# Bias in a first-order rate constant from a wrong infinity reading

## Statement

A manometric run follows the irreversible reaction

$$\mathrm{C_4H_8\ (cyclobutane)\longrightarrow 2\,C_2H_4}$$

in a closed vessel. A slow secondary source also raises the pressure. The final pressure is read after $m$ half-lives and used as the infinity reading.

**Premises.**

1. The gas is ideal, and its volume and temperature are constant.
2. At $t=0$ the vessel holds cyclobutane alone, at pressure $p_0$. Its partial pressure $p$ obeys $dp/dt=-kp$ with constant $k>0$.
3. The secondary source adds inert gas at a constant rate of pressure rise $r\ge 0$, starting at $t=0$. It neither consumes nor forms cyclobutane and does not change $k$.
4. The pressure readings have no other error.

**Conventions.** Half-lives are those of the primary reaction, counted from $t=0$, so the infinity reading is taken at $t_m=m\ln 2/k$. It is called $P_*$. The residual is $R(t)=P_*-P(t)$, where $P$ is the total pressure. The two-point estimate uses the readings at $0$ and $t$, with $0<t<t_m$:

$$k_{\rm est}=\frac1t\ln\frac{R(0)}{R(t)},\qquad \beta=\frac{k_{\rm est}}{k}-1 .$$

A positive $\beta$ means that $k$ is overestimated. Three dimensionless quantities are used:

$$x=kt,\qquad \rho=\frac{r}{kp_0},\qquad \delta=2^{-m}-\rho\,m\ln 2 .$$

Here $\rho$ is the secondary rate of pressure rise divided by the initial primary rate, and $\delta p_0$ is the amount by which $P_*$ lies below the primary end pressure $2p_0$.

**Result 1: bias.** To first order in $\delta$ and $\rho$ at fixed $x$,

$$\boxed{\beta\simeq\beta_1=\delta\,\frac{e^{x}-1}{x}+\rho\,e^{x}}$$

**Result 2: no secondary rise.** If $r=0$, then $\delta=2^{-m}$ and

$$\beta_1=2^{-m}\,\frac{e^{kt}-1}{kt}.$$

The local slope of the logarithmic plot is then

$$\frac{d\ln R}{dt}=-\frac{k}{1-\delta e^{kt}} .$$

**Result 3: balance.** If $r>0$, one value of $m$ makes $k_{\rm est}=k$ for a given $x$:

$$m_*=\frac{1}{\ln 2}\left[c+W\!\left(\frac{e^{-c}}{\rho}\right)\right],\qquad c=\frac{x}{1-e^{-x}},$$

where $W(z)$ is the positive solution $w$ of $we^w=z$ for $z>0$. An infinity reading before $m_*$ half-lives gives $\beta>0$, and one after $m_*$ half-lives gives $\beta<0$.

## Proof

### Step 1: total pressure

Premise 2 integrates to $p=p_0e^{-kt}$. At constant volume and temperature, the partial pressure of an ideal gas is proportional to its amount. Each cyclobutane molecule lost gives two ethylene molecules, so the ethylene pressure is $2(p_0-p)$. The secondary source contributes $rt$. The sum of the three contributions is

$$P(t)=p+2(p_0-p)+rt=2p_0-p_0e^{-kt}+rt .$$

Its derivative $kp_0e^{-kt}+r$ is positive, so $P$ increases strictly. Therefore $R(t)>0$ for $0\le t<t_m$, and the logarithms in the estimate are defined.

### Step 2: residual

Since $e^{-kt_m}=2^{-m}$, the infinity reading is

$$P_*=2p_0-p_0\,2^{-m}+rt_m .$$

Subtracting $P(t)$ gives

$$R(t)=p_0e^{-kt}-\left(p_0\,2^{-m}-rt_m\right)-rt .$$

From $r=\rho kp_0$ it follows that $rt_m=\rho p_0\,m\ln 2$ and $rt=\rho p_0x$. Hence

$$\frac{R(t)}{p_0}=e^{-x}-\delta-\rho x .$$

The error in the residual has a constant part $\delta$, caused by the infinity reading, and a part $\rho x$ that grows during the run. For $r=0$ the constant part alone remains, and $R=p_0e^{-kt}-d$ with $d=p_0\,2^{-m}$.

### Step 3: local slope

Differentiating the logarithm of the residual, with $dx/dt=k$, gives

$$k_{\rm loc}=-\frac{d\ln R}{dt}=k\,\frac{e^{-x}+\rho}{e^{-x}-\delta-\rho x}.$$

For $\rho=0$, multiplying numerator and denominator by $e^x$ yields $k_{\rm loc}=k/(1-\delta e^x)$, the slope in Result 2. Since $\delta=2^{-m}>0$ in that case, $k_{\rm loc}$ exceeds $k$ and grows with time, so the plot of $\ln R$ against $t$ bends downward.

The integral of $k_{\rm loc}$ from $0$ to $t$ is $\ln[R(0)/R(t)]$. The two-point estimate is therefore the time average of $k_{\rm loc}$ over the interval.

### Step 4: two-point estimate before expansion

Factor $e^{-x}$ out of the residual and define

$$u(x)=e^x(\delta+\rho x),\qquad \frac{R(t)}{p_0}=e^{-x}\,[1-u(x)] .$$

At the first point $u(0)=\delta$. The ratio of residuals is

$$\frac{R(0)}{R(t)}=e^x\,\frac{1-u(0)}{1-u(x)} .$$

Taking the logarithm, dividing by $x$ and subtracting 1 gives

$$\beta=\frac1x\ln\frac{1-u(0)}{1-u(x)} .$$

No expansion has been made so far. Both arguments $1-u$ are positive because $R>0$.

### Step 5: expansion

For $|u|<1$, $-\ln(1-u)=u+u^2/2+\cdots$. Applied at both points, this gives

$$\beta=\frac{u(x)-u(0)}{x}+\frac{u(x)^2-u(0)^2}{2x}+\cdots .$$

The first term is linear in $\delta$ and $\rho$:

$$\frac{u(x)-u(0)}{x}=\frac{\delta e^x+\rho xe^x-\delta}{x}
=\delta\,\frac{e^x-1}{x}+\rho e^x=\beta_1 .$$

The second term is quadratic in these quantities. This proves Result 1, and setting $\rho=0$ gives the bias in Result 2.

### Step 6: sign and balance

The logarithm in Step 4 is positive when $u(x)>u(0)$, zero when they are equal and negative when $u(x)<u(0)$. Since $u(x)-u(0)=x\beta_1$, the unexpanded bias $\beta$ has the same sign as $\beta_1$, and the two vanish together.

Let $y=m\ln 2$, so that $\delta=e^{-y}-\rho y$. For $\rho>0$ the condition $\beta_1=0$ reads

$$(e^{-y}-\rho y)\,\frac{e^x-1}{x}+\rho e^x=0 .$$

Multiplying by $x/(e^x-1)$ and using $xe^x/(e^x-1)=x/(1-e^{-x})=c$ gives

$$e^{-y}=\rho\,(y-c).$$

With $w=y-c$ this becomes $we^w=e^{-c}/\rho$. The right side is positive, and $we^w$ increases strictly from zero without bound for $w\ge0$, so there is one positive solution, $w=W(e^{-c}/\rho)$. A negative $w$ would make the left side negative and is excluded. Thus $y=c+W(e^{-c}/\rho)$, which is the stated $m_*$.

This solution is admissible: $c>x$ because $0<1-e^{-x}<1$, hence $y>x$ and the infinity reading comes after time $t$. Finally, $\delta$ decreases strictly with $y$, and so does $\beta_1$. It is positive for $m<m_*$ and negative for $m>m_*$, which proves Result 3.

A longer wait thus removes the unfinished primary reaction from the infinity reading but adds secondary pressure to it. As $m\to\infty$ with $r>0$, both $R(0)$ and $R(t)$ grow as $rt_m$ while their difference stays fixed. Their ratio tends to 1, and $k_{\rm est}$ tends to zero.

## Numerical illustration

A model cyclobutane run starts at $p_0=$ 10000 Pa. The rate constant is assumed to be $k=$ 4 × 10⁻⁴ s⁻¹, and the secondary rise is assumed to be $r=$ 0.008 Pa s⁻¹. The second reading is taken at $t=$ 2500 s and the infinity reading after $m=$ 10 half-lives, at $t_m=$ 1.733 × 10⁴ s.

The dimensionless quantities are $x=$ 1.00, $\rho=$ 0.00200 and $\delta=$ −0.0129. Step 1 gives these pressures, and Step 2 the residuals:

| Reading | Total pressure / Pa | Residual / Pa |
|---|---:|---:|
| Start | 10000.0 | 10128.9 |
| Time $t$ | 16341.2 | 3787.7 |
| Taken as infinity | 20128.9 | 0 |

The two-point estimate from the residuals is $k_{\rm est}=$ 3.935 × 10⁻⁴ s⁻¹, a bias of −1.64 %. The first-order formula gives −1.67 %, and adding the quadratic term of Step 5 changes this to −1.64 %.

Without the secondary rise, the first-order bias at the same $m$ would be 0.168 %. The secondary rise reverses its sign and makes its magnitude more than nine times as large.

The balance formula gives $m_*=$ 7.20. In this model, an infinity reading after that number of half-lives returns $k_{\rm est}=k$ for the chosen pair of points. The reading after 10 half-lives comes later than the balance point, so **the rate constant is underestimated by 1.64 %**.

How does the bias depend on the number of half-lives before the infinity reading? The plot shows the unexpanded $\beta$ against $m$ for $r=$ 0.008 Pa s⁻¹ and for $r=0$, with $p_0=$ 10000 Pa, $k=$ 4 × 10⁻⁴ s⁻¹ and $t=$ 2500 s held fixed. With the secondary rise, the bias passes through zero at $m_*$ and becomes negative, whereas without it the bias stays positive and falls toward zero.

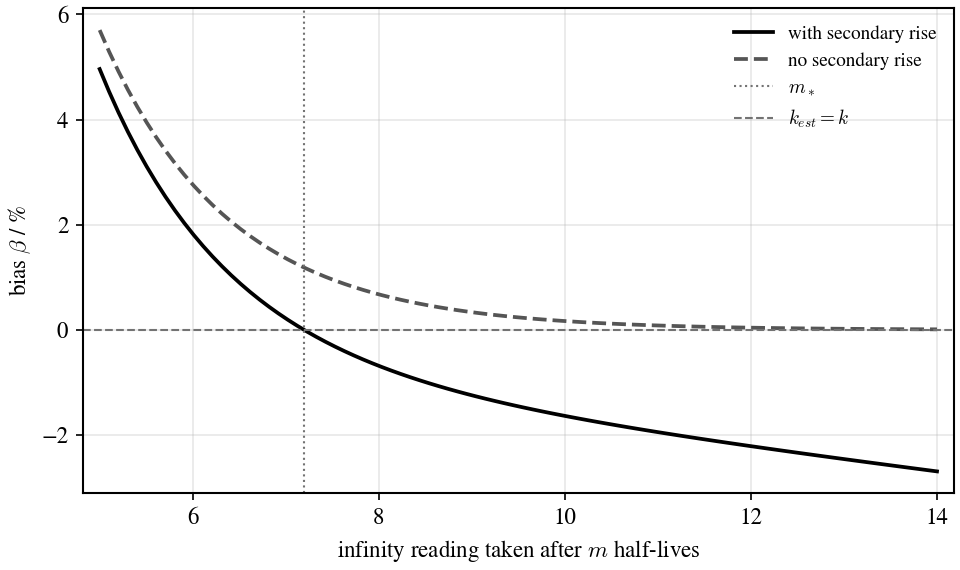

